In an unstrained crystal, a dislocation split into two partials works as a gauge. The partials repel with a force $A/d$ at separation $d$, and the stacking fault between them pulls them together with a force per length equal to its energy per area, $G$. Balance gives $d_0=A/G$, so a measured width yields the fault energy.

Now let the pair glide in a silicon-like crystal strained equally along both in-plane directions of a (001) film. The repulsion and the fault's pull carry over unchanged. The new ingredient is that the stress drives one partial, the 90° one, twice as hard as its 30° partner. Call the two forces $2f$ and $f$, with $f$ proportional to the size of the strain. In tension the harder-driven partial leads and stretches the pair; in compression it follows and squeezes it.

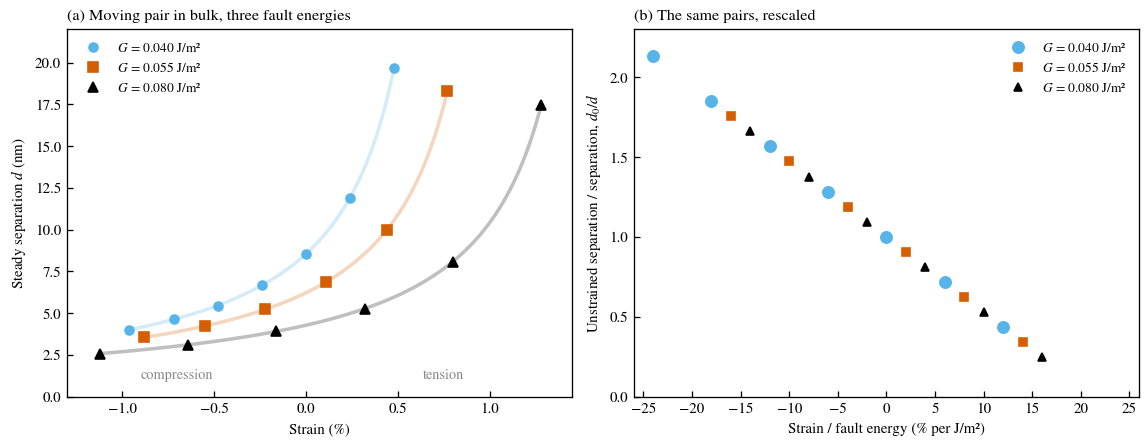

The curves come from an elastic model of a straight pair far from any surface, with equal drag on both partials. Only the fault energy differs between the three series.

Panel (b) shows how much of the old gauge survives. Its vertical axis, $d_0/d$, is also the fault energy you would infer by ignoring the strain, divided by the true one. Take the leftmost blue circle: its height is about 2.1, so a true 0.040 J/m² would be reported as roughly 0.084 J/m².

Follow the markers through zero strain. The partials exchange places there, yet the line has no kink. Leader minus follower is $+f$ in tension and $-f$ in compression, so the force difference passes smoothly through zero. For the two to move at the same speed,

$$\frac{A}{d}=G\mp\frac f2,$$

with the minus sign for tension. The half appears because the fault acts on both partials, holding the leader back and pulling the follower on.

Strain therefore shifts the inferred fault energy by a fixed amount, whatever the true value. This is why three separate curves in (a) become one line in (b), and why the same strain distorts the gauge most, in relative terms, where the fault energy is low.

The line also gives something the unstrained crystal doesn't have: a strain at which the pair stops holding together. Lay a ruler along the markers in (b), extend it to $d_0/d=0$, and call the horizontal reading $X$. Then

$$\text{limiting tensile strain (in \%)}=X\,G,$$

with $G$ in J/m². Try it for a fault energy of 0.065 J/m², which has no curve here. As a check, the same $X$ with $G=0.055$ J/m² must give a strain to the right of the last orange square in (a). Beyond the limit the partials keep separating, leaving an ever wider fault between them. Unequal drag would move this limit, so treat your result as the effect of stress alone.